# Wafer offset for split-pole exposures: limits and scaling

## The model and its sign convention

A line grating of pitch $p$ is exposed twice with equal dose, once from each of two mirror-image point poles. The mask and its illumination are symmetric under $x\to-x$. Imaging is scalar, in focus and free of aberration, with a clear pupil up to the numerical aperture $\mathrm{NA}$. All lengths and angles are on the wafer side.

The first pole sends its zeroth order to the wafer at sine $s_0$ and its first order at $s_0-\lambda/p$. Let their amplitudes have moduli $a$, $b$ and let the zeroth order lead by the phase $\phi$, which the thick mask sets. Mirror symmetry gives the second pole the same amplitudes at reversed sines. The two intensities are therefore

$$I_\pm(x)=(a^2+b^2)\left[1+m\cos\!\left(\frac{2\pi x}{p}\pm\phi\right)\right],\qquad m=\frac{2ab}{a^2+b^2}.$$

Moving the origin from a line centre to a space centre changes $\phi$ by $\pi$, so the origin is chosen to make $|\phi|\le\pi/2$.

Let $d$ be the displacement of image $+$ relative to image $-$ in coordinates fixed to the wafer. Image $+$ moves by $d/2$ and image $-$ by $-d/2$.

**Predict.** Which $d$ brings the two fringe patterns into register?

Adding the displaced intensities gives

$$I(x)=2(a^2+b^2)\left[1+m\,C\cos\frac{2\pi x}{p}\right],\qquad C=\cos\!\left(\phi-\frac{\pi d}{p}\right).$$

The fringes coincide at $d=p\phi/\pi$, where $C=1$. The modulation $m$ has dropped out of the relative contrast $C$.

### Does the setting have two beams?

Take $\lambda=$ 13.5 nm, $\mathrm{NA}=$ 0.55, and pitches $p_1=$ 20 nm and $p_2=$ 24 nm. Place the poles at $s_0=\lambda/(2p_1)$, which is 0.3375. Here $s_0<\mathrm{NA}<3s_0$, and exactly two orders pass when

$$\frac{\lambda}{\mathrm{NA}+s_0}\le p<\frac{2\lambda}{\mathrm{NA}+s_0}.$$

The lower bound admits the first order, and the upper bound excludes the second. The order on the other side, at $s_0+\lambda/p$, is then excluded too, because $s_0+\lambda/p>(\mathrm{NA}+3s_0)/2>\mathrm{NA}$. The window runs from 15.2 nm to 30.4 nm and contains both pitches.

## One offset for several pitches

Pitch $p_j$ has phase $\phi_j$ and a positive, dimensionless weight $w_j$. The weighted contrast loss is $\sum_j w_j(1-C_j)$. For small residual angles $\varepsilon_j=\phi_j-\pi d/p_j$ it becomes

$$L(d)=\frac12\sum_j w_j\left(\phi_j-\frac{\pi d}{p_j}\right)^2.$$

Setting $dL/dd=0$ gives

$$\boxed{d^*=\frac{\sum_j w_j\phi_j/p_j}{\pi\sum_j w_j/p_j^2}}$$

The second derivative, $\pi^2\sum_j w_j/p_j^2$, is positive, so this is the minimum.

Define each pitch's own ideal offset $d_j=p_j\phi_j/\pi$ and its stiffness $u_j=w_j/p_j^2$. Then

$$d^*=\frac{\sum_j u_jd_j}{\sum_j u_j}.$$

The optimum is a mean of the ideal offsets, weighted by stiffness.

**Predict.** When can every pitch recover completely?

All $C_j=1$ requires $\phi_j-\pi d/p_j=2\pi n_j$ with integer $n_j$. For $|\phi_j|\le\pi/2$ and $|d|<3p_j/2$, each residual is smaller than $2\pi$ in magnitude, so $n_j=0$. Complete recovery then requires one common product $p_j\phi_j=\pi d$.

## Dimensional analysis

For two pitches the lengths are $d,p_1,p_2$, and the phases and weights are pure numbers. With $\rho=p_2/p_1$ and $\omega=w_2/w_1$,

$$\frac{d^*}{p_1}=\frac{1}{\pi}\,\frac{\phi_1+\omega\phi_2/\rho}{1+\omega/\rho^2}.$$

**Predict.** What happens to $d^*$ and to the smallest loss if both phases double? What if both pitches double?

- Doubling the phases doubles $d^*$ and quadruples the quadratic loss.
- Doubling the pitches at fixed phases doubles $d^*$ and leaves the loss unchanged.
- Multiplying both weights by one factor leaves $d^*$ unchanged.

The stiffness ratio $\kappa=u_2/u_1=\omega/\rho^2$ and the mismatch $\Delta=d_1-d_2$ carry the rest:

$$d^*=\frac{d_1+\kappa d_2}{1+\kappa},\qquad
r_1=\frac{\pi\kappa\Delta}{p_1(1+\kappa)},\qquad
r_2=-\frac{\pi\Delta}{p_2(1+\kappa)}.$$

Here $r_j$ is $\varepsilon_j$ at $d=d^*$. The smallest quadratic loss is

$$L^*=\frac{\pi^2\Delta^2}{2}\,\frac{u_1u_2}{u_1+u_2}.$$

## Numbers for the two pitches

The model phases are assumed to be $\phi_1=$ 0.6 rad and $\phi_2=$ 0.4 rad, with assumed weights $w_1=$ 1 and $w_2=$ 1. The offsets and contrasts below are results of this model.

| Quantity | Pitch 1 | Pitch 2 |
|---|---|---|
| Ideal offset $d_j$ (nm) | 3.82 | 3.06 |
| $C_j$ at $d=0$ | 0.8253 | 0.9211 |
| Residual $r_j$ (rad) | 0.0492 | −0.0590 |
| $C_j$ at $d=d^*$ | 0.99879 | 0.99826 |

The common offset is $d^*=$ 3.51 nm, the mismatch is $\Delta=$ 0.764 nm, and $\kappa=$ 0.694. Both contrasts rise, although neither recovers completely.

## Regimes of the weight ratio

**Predict.** If pitch 2 has a very small weight, how does $d^*$ leave $d_1$: linearly or quadratically in that weight?

Expanding the weighted mean gives

$$d^*=d_1-\kappa\Delta+O(\kappa^2)\quad(\kappa\to0),\qquad
d^*=d_2+\frac{\Delta}{\kappa}+O(\kappa^{-2})\quad(\kappa\to\infty).$$

The departure is linear. The crossover $\kappa=1$ lies at $\omega=\rho^2$, where $d^*$ is midway between the ideal offsets. The first and last weight ratios in this table are assumed.

| $\omega$ | $\kappa$ | $d^*$ (nm) | Two-term limit (nm) |
|---|---|---|---|
| 0.1 | 0.0694 | 3.770 | 3.767 |
| 1.44 | 1 | 3.438 | crossover |
| 10 | 6.94 | 3.152 | 3.166 |

At equal weights $\kappa=\rho^{-2}<1$, so the finer pitch has the stronger pull on the offset.

The common offset falls smoothly from near $d_1$ to near $d_2$ as pitch 2 gains weight, most steeply on the logarithmic axis at the crossover $\omega=\rho^2$. The curve shows $d^*$ against $\omega$ for pitches of 20 nm and 24 nm, with the phases held at $\phi_1=$ 0.6 rad and $\phi_2=$ 0.4 rad. The horizontal lines mark the two ideal offsets.

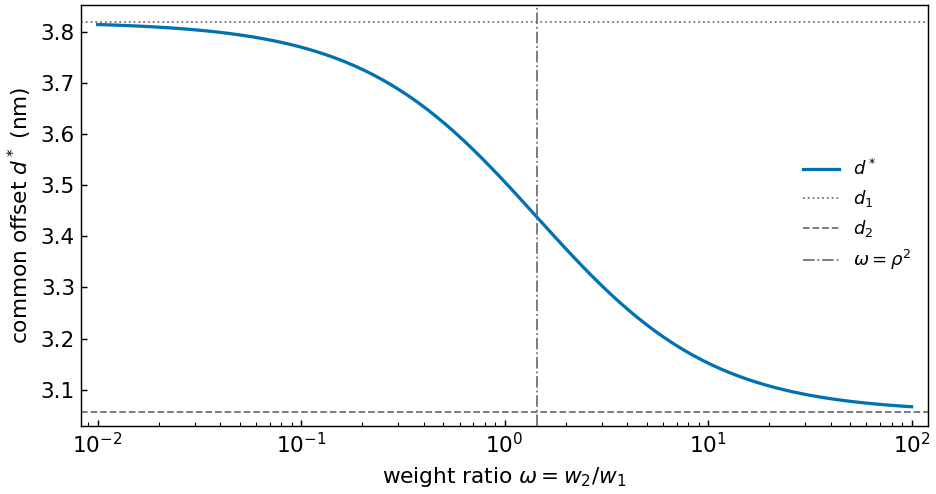

## Regimes of the pitch ratio

Hold $p_1$, $\omega$ and both nonzero phases fixed. Then

$$d^*=\frac{p_1}{\pi}\left[\phi_1+\frac{\omega\phi_2}{\rho}+O(\rho^{-2})\right]\quad(\rho\to\infty),$$

$$d^*=\frac{p_1}{\pi}\left[\rho\phi_2+\frac{\rho^2\phi_1}{\omega}+O(\rho^3)\right]\quad(\rho\to0).$$

The leading terms are $d_1$ and $d_2$: the finer pitch governs each limit. The crossover is $\rho=\sqrt\omega$.

**Predict.** Can the two-beam window reach these limits?

Its upper bound is twice its lower bound, so two pitches inside it satisfy $1/2<\rho<2$. Hence $\omega/4<\kappa<4\omega$. Within the window, an extreme $\kappa$ has to come from the weights; the limits in $\rho$ are limits of the formula.

## Regimes of the phase and its pitch dependence

Without an offset, $C=1-\phi^2/2+O(\phi^4)$ at small phase. Near $|\phi|=\pi/2$, $C=\pi/2-|\phi|$ to first order. The value $C=1/2$, reached at $|\phi|=\pi/3$, marks the crossover. A single pitch recovers completely from any of these phases at $d=d_j$. For two pitches the mismatch sets the remaining loss.

Describe positive phases by $\phi_2=\phi_1\rho^{-n}$ with $\rho>1$.

**Predict.** Which exponent $n$ permits complete recovery?

With $t=(n-1)\ln\rho$,

$$\Delta=d_1(1-e^{-t})=d_1\left(t-\frac{t^2}{2}+O(t^3)\right).$$

The mismatch vanishes at $n=1$, a phase inversely proportional to pitch. For $t\to\infty$, $\Delta\to d_1$ with correction $-d_1e^{-t}$, and $d^*\to d_1/(1+\kappa)$. For $t\to-\infty$, $\Delta$ grows in magnitude as $d_1e^{|t|}$ while the angles remain small.

Take $|t|=1$ as the crossover. On the positive side it lies at $n=1+1/\ln\rho$, which is 6.48 for these pitches. The assumed phases correspond to $n=$ 2.22 and $t=$ 0.223, on the small-$t$ side.

## Regimes of the mismatch

The cosine loss is stationary when $\sum_j(w_j/p_j)\sin\varepsilon_j=0$. Put $d=d^*+\eta$, so that $\varepsilon_j=r_j-\pi\eta/p_j$.

**Predict.** Which power of $\Delta$ gives the first shift $\eta$?

The linear terms in $r_j$ cancel by the definition of $d^*$. The cubic terms of the sine leave

$$\eta=-\frac{\sum_j(w_j/p_j)r_j^3}{6\pi\sum_j w_j/p_j^2}
=-\frac{w_1r_1}{p_1}\,\frac{r_1^2-r_2^2}{6\pi(u_1+u_2)}.$$

The second form holds for two pitches, where $w_1r_1/p_1=-w_2r_2/p_2$. The shift scales as $\Delta^3$. For the model phases it is 3.28 × 10⁻⁵ nm.

For large mismatch, keep the offset at $d^*$ and follow the cosine contrast. Pitch 2 reaches zero contrast at

$$\Delta_c=\frac{p_2(1+\kappa)}{2},$$

which is 20.3 nm. Pitch 1 would need the larger value $p_1(1+\kappa)/(2\kappa)$, or 24.4 nm. In terms of $\Delta_c$,

$$C_2=\cos\!\left(\frac{\pi|\Delta|}{2\Delta_c}\right).$$

For $|\Delta|\ll\Delta_c$ the loss is $\pi^2\Delta^2/(8\Delta_c^2)$. Close to $\Delta_c$ the remaining contrast is $(\pi/2)(1-|\Delta|/\Delta_c)$. Half contrast, at $|\Delta|=2\Delta_c/3$, separates the regimes; this is 13.6 nm.

## Regimes of the offset itself

Completing the square gives

$$L(d)=L^*+\frac{\pi^2}{2}(u_1+u_2)(d-d^*)^2.$$

**Predict.** How far can a positive offset overshoot before it does no better than $d=0$?

The parabola is symmetric about $d^*$, so the quadratic loss falls below its value at zero for $0<d<2d^*$. The upper end is 7.01 nm.

An offset error $e=d-d^*$ adds a loss proportional to $e^2$. This equals the mismatch loss $L^*$ at

$$|e|=\frac{\sqrt\kappa}{1+\kappa}\,|\Delta|,$$

which is 0.376 nm. Below this crossover the mismatch supplies the larger part of the loss; above it the offset error does.

For large $d$ the cosine replaces the parabola. Each $C_j$ repeats after $2p_j$. Since $6p_1=5p_2$ here, both repeat together after $12p_1=10p_2$, or 240 nm.

## Final prediction

**Which weight ratio gives the two pitches equal contrast at $d^*$ when $\Delta\ne0$ and the residuals are small?**

Equal contrast requires $|r_1|=|r_2|$, hence $\kappa=p_1/p_2$ and $\omega=p_2/p_1$. For this pair $\omega=$ 1.20. The cubic shift $\eta$ vanishes at the same ratio, because $r_1^2=r_2^2$.